# Appendix A. Kelvin probe force: the null and the harmonics

## A.1 Result and conventions

A conducting tip of any shape is held above a conducting sample. The sample is grounded, and the tip carries the bias

$$V(t)=V_{dc}+V_{ac}\sin\omega t .$$

The tip–sample separation is $z$, the unit vector $\mathbf k$ points from the sample towards the tip, and $F$ is the component along $\mathbf k$ of the electrostatic force on the tip. Attraction therefore has $F<0$. The capacitance between the two bodies is $C(z)>0$, and $C'=dC/dz$. The elementary charge is $e>0$.

Each body has a uniform work function, $\phi_t$ for the tip and $\phi_s$ for the sample. For a bias applied to the tip, the contact potential difference is defined as

$$V_{cpd}=\frac{\phi_t-\phi_s}{e}. \tag{A1}$$

The result to be derived is $F=F_0+F_\omega+F_{2\omega}$ with

$$F_0=\frac{C'}{2}\left[(V_{dc}-V_{cpd})^2+\frac{V_{ac}^2}{2}\right], \tag{A2}$$

$$F_\omega=C'\,(V_{dc}-V_{cpd})\,V_{ac}\sin\omega t, \tag{A3}$$

$$F_{2\omega}=-\frac{C'}{4}V_{ac}^2\cos 2\omega t . \tag{A4}$$

The term at $\omega$ vanishes at $V_{dc}=V_{cpd}$ whatever the tip shape. The term at $2\omega$ has the magnitude $|C'|V_{ac}^2/4$ and does not depend on $V_{dc}$.

Both derivations take the separation as fixed during the electrical cycle, and the bias as slow enough for the charges to be in equilibrium with its momentary value. Both bodies are treated as ideal conductors, with no field inside them, and the gap contains no free charge.

For a platinum tip over the basal plane of graphite, the compiled work functions are 5.91 eV for Pt(111) and 4.7 eV for graphite(0001) (Tran, 2019). If the whole tip surface is assigned the (111) value, (A1) gives $V_{cpd}=$ 1.21 V. The null then lies at a positive tip bias.

## A.2 First derivation: energy and transferred charge

This route finds the charge on the tip by minimising an energy. It then obtains the force from a displacement at constant charge.

**Energy of a given charge.** Let a charge $Q$ be moved from the sample to the tip through the voltage source. This removes $Q/e$ electrons from the tip and adds them to the sample. Three terms enter the energy.

1. The field in the gap stores $\tfrac12Q^2/C(z)$.
2. Taking an electron from the Fermi level of the tip to a point just outside costs $\phi_t$, and bringing it from just outside the sample to the Fermi level there returns $\phi_s$. Between neutral bodies with uniform surfaces there is no field outside, so the passage between the two outer points costs nothing. The work functions thus contribute $(Q/e)(\phi_t-\phi_s)=QV_{cpd}$. The work against the field that builds up with $Q$ is already counted in the first term.
3. The source holds the tip terminal at $V$ above the sample terminal and supplies the work $QV$. Its own energy changes by $-QV$.

The energy of bodies, field and source is therefore, up to a constant,

$$G(Q,z)=\frac12\frac{Q^2}{C(z)}+QV_{cpd}-QV. \tag{A5}$$

**Equilibrium charge.** At fixed $z$ and $V$, the condition $\partial G/\partial Q=0$ reads $Q/C+V_{cpd}-V=0$, so

$$Q=C(z)\,(V-V_{cpd}). \tag{A6}$$

This is a minimum because $\partial^2G/\partial Q^2=1/C>0$.

**Force.** Let the tip move by $dz$ while $Q$ is held. No charge passes through the source, and the last two terms of (A5) do not change. The mechanical work $F\,dz$ done by the electrostatic force is then the loss of field energy:

$$F=-\left.\frac{\partial}{\partial z}\,\frac12\frac{Q^2}{C(z)}\right|_Q=\frac12\frac{Q^2}{C^2}\,C' .$$

The force on a body at a given moment depends on the charge it carries, not on whether the source stays connected during an imagined displacement. Inserting (A6) gives

$$F=\frac{C'}{2}\,(V-V_{cpd})^2. \tag{A7}$$

A displacement at fixed bias leads to the same force. With (A6), the minimum of (A5) is

$$G_{min}(z)=-\frac{C(z)}{2}(V-V_{cpd})^2,$$

and $-dG_{min}/dz$ is again (A7). The minus sign in $G_{min}$ comes from the last two terms of (A5), which together equal $-C(V-V_{cpd})^2$. The field energy alone, $+C(V-V_{cpd})^2/2$, would give the wrong sign if it were differentiated at fixed bias.

**Harmonics.** Write $U_0=V_{dc}-V_{cpd}$. Then

$$(U_0+V_{ac}\sin\omega t)^2=U_0^2+2U_0V_{ac}\sin\omega t+V_{ac}^2\sin^2\omega t ,$$

and $\sin^2\omega t=\tfrac12(1-\cos2\omega t)$. Multiplication by $C'/2$ gives (A2), (A3) and (A4). The shape of the tip enters through $C'$, which multiplies all three terms, while the zero of (A3) in $V_{dc}$ is set by $V_{cpd}$.

## A.3 Second derivation: field and surface stress

This route uses neither the stored energy nor the work of the source. It solves for the form of the field, integrates the electrostatic stress over the tip, and identifies the resulting integral with $C'$. The tip is taken as a bounded body with a smooth surface $S$, above a plane sample, with vacuum between them.

**Potential difference across the gap.** The bias places the Fermi level of the tip at $-eV$ relative to that of the sample. An electron at rest just outside the tip has the energy $-eV+\phi_t$, and just outside the sample it has the energy $\phi_s$. The electrostatic potential just outside the tip, relative to that just outside the sample, is the energy difference divided by $-e$:

$$U=V-\frac{\phi_t-\phi_s}{e}=V-V_{cpd}. \tag{A8}$$

**Form of the field.** Let $\psi(\mathbf r;z)$ solve Laplace's equation in the gap, with $\psi=1$ on $S$, $\psi=0$ on the sample plane and $\psi\to0$ far away. By linearity and uniqueness, the potential is $U\psi$. Let $\mathbf n$ be the normal on $S$ pointing into the gap, and $\partial_n$ the derivative along it. Because $\psi$ is constant on $S$, the field there is normal to the surface:

$$\mathbf E=-U\,(\partial_n\psi)\,\mathbf n .$$

**Harmonics from the stress.** The surface of a conductor in vacuum is pulled outwards with the stress $\varepsilon_0E^2/2$. With $n_z=\mathbf n\cdot\mathbf k$,

$$F=\kappa U^2,\qquad \kappa=\frac{\varepsilon_0}{2}\oint_S(\partial_n\psi)^2\,n_z\,dS . \tag{A9}$$

The field is the sum of a static part proportional to $U_0=V_{dc}-V_{cpd}$ and an oscillating part proportional to $V_{ac}\sin\omega t$. The stress is quadratic in the field, so it contains three products:

- static part with itself: $\kappa U_0^2$;
- static part with oscillating part, counted twice: $2\kappa U_0V_{ac}\sin\omega t$;
- oscillating part with itself: $\kappa V_{ac}^2\sin^2\omega t=\tfrac12\kappa V_{ac}^2(1-\cos2\omega t)$.

The force at $\omega$ thus needs a static field to act with the oscillating charge. At $V_{dc}=V_{cpd}$ the static potential $U_0\psi$ is zero at every point of the gap, and the force at $\omega$ is zero on every element of the tip surface.

**Identification of $\kappa$.** It remains to show that $\kappa=C'/2$. The charge on the tip per unit $U$ is

$$C=-\varepsilon_0\oint_S\partial_n\psi\,dS=-\varepsilon_0\oint_\Sigma\partial_n\psi\,dS ,$$

where $\Sigma$ is a fixed closed surface in the gap that surrounds the tip. The two integrals agree because $\psi$ is harmonic between $S$ and $\Sigma$.

Let $\chi=\partial\psi/\partial z$ be the change of $\psi$ at a fixed point of space when the tip is raised rigidly. It is harmonic in the gap and zero on the sample. A point attached to the tip surface moves along $\mathbf k$ and keeps $\psi=1$, so $\chi+\mathbf k\cdot\nabla\psi=0$ there. Since $\nabla\psi=(\partial_n\psi)\mathbf n$ on $S$,

$$\chi=-n_z\,\partial_n\psi\quad\text{on }S. \tag{A10}$$

Differentiating the integral over the fixed surface $\Sigma$, and then moving the flux of $\nabla\chi$ back to $S$, gives

$$C'=-\varepsilon_0\oint_S\partial_n\chi\,dS=-\varepsilon_0\oint_S\psi\,\partial_n\chi\,dS ,$$

where the factor $\psi=1$ has been inserted. Green's second identity for the two harmonic functions $\psi$ and $\chi$ allows the derivative to be exchanged. The sample contributes nothing because both functions vanish on it. The distant surface contributes nothing because both functions fall off at least as fast as the inverse square of the distance. Hence, with (A10),

$$C'=-\varepsilon_0\oint_S\chi\,\partial_n\psi\,dS=\varepsilon_0\oint_S(\partial_n\psi)^2\,n_z\,dS=2\kappa. \tag{A11}$$

With $\kappa=C'/2$ the three products become (A2), (A3) and (A4).

**Uniqueness of the null.** The electrostatic stress has no divergence in the charge-free gap, and its integral over the distant surface vanishes. The forces on tip and sample are therefore opposite. The sample plane is pulled along $+\mathbf k$, so

$$F=-\frac{\varepsilon_0}{2}\int_{\text{plane}}E^2\,dS . \tag{A12}$$

For $U\neq0$ the plane carries the charge $-CU\neq0$, so the integral is positive and $C'<0$. For $V_{ac}\neq0$, (A3) then has a single zero in $V_{dc}$, at $V_{cpd}$.

## A.4 Spherical model tip

A sphere of radius $R$ whose lowest point is at height $z$ allows $C'$ to be written as a series. Its centre is at height $d=R+z=R\cosh\alpha$, which defines $\alpha>0$. A charge $4\pi\varepsilon_0UR$ at the centre puts the sphere at potential $U$. Each charge $4\pi\varepsilon_0Uq_n$ at height $h_n$ needs an opposite image below the plane, and that image needs a further image inside the sphere:

$$q_{n+1}=\frac{Rq_n}{d+h_n},\qquad h_{n+1}=d-\frac{R^2}{d+h_n},\qquad q_1=R,\quad h_1=d .$$

The solution is

$$q_n=R\,\frac{\sinh\alpha}{\sinh n\alpha},\qquad h_n=R\sinh\alpha\coth n\alpha ,$$

because these expressions satisfy $d+h_n=R\sinh[(n+1)\alpha]/\sinh n\alpha$. Summing the charges inside the sphere, and using $dz=R\sinh\alpha\,d\alpha$, one obtains

$$C=4\pi\varepsilon_0R\sum_{n=1}^{\infty}\frac{\sinh\alpha}{\sinh n\alpha},\qquad
C'=\frac{4\pi\varepsilon_0}{\sinh\alpha}\,\frac{d}{d\alpha}\sum_{n=1}^{\infty}\frac{\sinh\alpha}{\sinh n\alpha}. \tag{A13}$$

For an assumed radius of 20 nm and a separation of 10 nm, $C'=$ −70.7 pF/m. With $V_{ac}=$ 0.5 V and the contact potential difference of A.1, the model gives the following forces. The entries for the harmonics are magnitudes.

| Tip bias $V_{dc}$ | $F_0$ (pN) | at $\omega$ (pN) | at twice $\omega$ (pN) |
|---|---|---|---|
| zero | −56.2 | 42.8 | 4.42 |
| $V_{cpd}$ | −4.42 | zero | 4.42 |

The static attraction does not vanish at the null: (A2) leaves $C'V_{ac}^2/4$. The ratio of the harmonic magnitudes follows from (A3) and (A4),

$$\frac{|F_\omega|}{|F_{2\omega}|}=\frac{4\,|V_{dc}-V_{cpd}|}{V_{ac}}, \tag{A14}$$

and contains neither the radius nor the separation. At zero dc bias it is 9.68 for the values above.

The amplitude at $\omega$ falls linearly to zero at $V_{dc}=V_{cpd}$ and rises again beyond it, while the amplitude at $2\omega$ stays constant and the static attraction only comes down to that same level. The curves give the magnitudes of the three force terms against the tip bias for the model sphere, with $R=$ 20 nm, $z=$ 10 nm, $V_{ac}=$ 0.5 V and $V_{cpd}=$ 1.21 V held fixed.

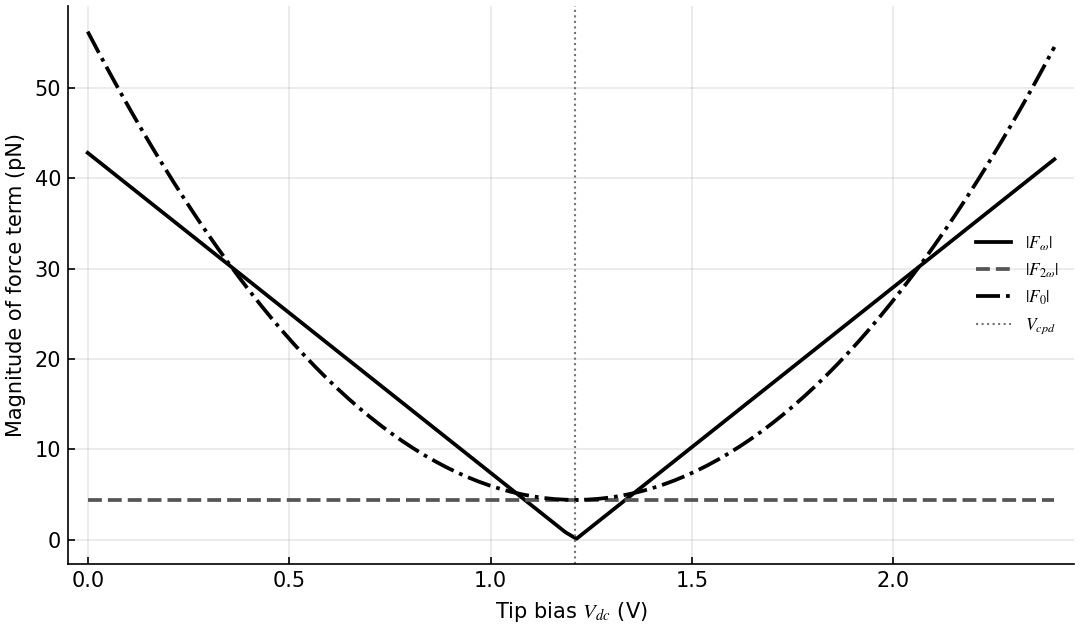

## A.5 What each route assumes

**The energy route** assumes that a differentiable $C(z)$ exists, that charge passes reversibly between the bodies, and that the work functions do not change with the transferred charge. It needs neither a plane sample nor a smooth tip. It also covers a rigid, lossless, linear dielectric fixed to the sample, provided this layer carries no charge and adds no dipole layer: the stored energy is still $\tfrac12Q^2/C$, with the capacitance of the filled gap. The route gives the total force but not its distribution over the tip.

**The stress route** assumes a vacuum gap, a bounded tip with a smooth surface, and a plane sample. It needs no account of the source. In return it shows that the static field vanishes throughout the gap at the null, and it fixes the sign of $C'$.

**Uniform surfaces** are assumed by both. In the energy route, uniformity removes the field between neutral bodies. In the stress route, it makes the whole potential proportional to $U$. Suppose instead that the tip is uniform but the sample has bounded patches of other work functions. The potential is then $V\psi+\eta$, where $\eta$ is the potential at $V=0$. Both parts are constant on the tip, and the stress integral becomes

$$F=\frac{C'}{2}V^2+BV+D,\qquad B=\varepsilon_0\oint_S(\partial_n\psi)(\partial_n\eta)\,n_z\,dS ,$$

with $D$ independent of $V$. The amplitude at $\omega$ is $(C'V_{dc}+B)V_{ac}$, and its zero lies at $-B/C'$. The term at $2\omega$ is still (A4).

A plate model shows that this zero can move with the separation. Two tip faces of equal area lie at heights $z$ and $z+h$ above patches with contact potential differences $V_1$ and $V_2$. Each face has a uniform field beneath it, and edge fields are omitted. The force at $\omega$ is proportional to $(V_{dc}-V_1)/z^2+(V_{dc}-V_2)/(z+h)^2$, so the null is

$$V_{null}=\frac{V_1+wV_2}{1+w},\qquad w=\frac{z^2}{(z+h)^2}. \tag{A15}$$

Take $V_1$ equal to the platinum–graphite value of A.1, an assumed difference $V_1-V_2=$ 0.3 V and an assumed step $h=$ 10 nm. The null is then 1.15 V at $z=$ 10 nm and 1.09 V at $z=$ 40 nm. For $V_1=V_2$ the weight $w$ cancels, and the null no longer depends on the separation.

**A fixed separation** is also assumed by both. Let the separation instead be driven as $z+\zeta\sin\omega t$, with $V_{dc}=V_{cpd}$. To first order in $\zeta$, (A7) gains the term $\tfrac12C''\zeta V_{ac}^2\sin^3\omega t$. Since $\sin^3\omega t=\tfrac34\sin\omega t-\tfrac14\sin3\omega t$, a force

$$\frac{3}{8}\,C''\zeta V_{ac}^2\sin\omega t \tag{A16}$$

remains at the frequency of the null signal. It vanishes for $\zeta=0$, which is the premise under which (A3) was derived.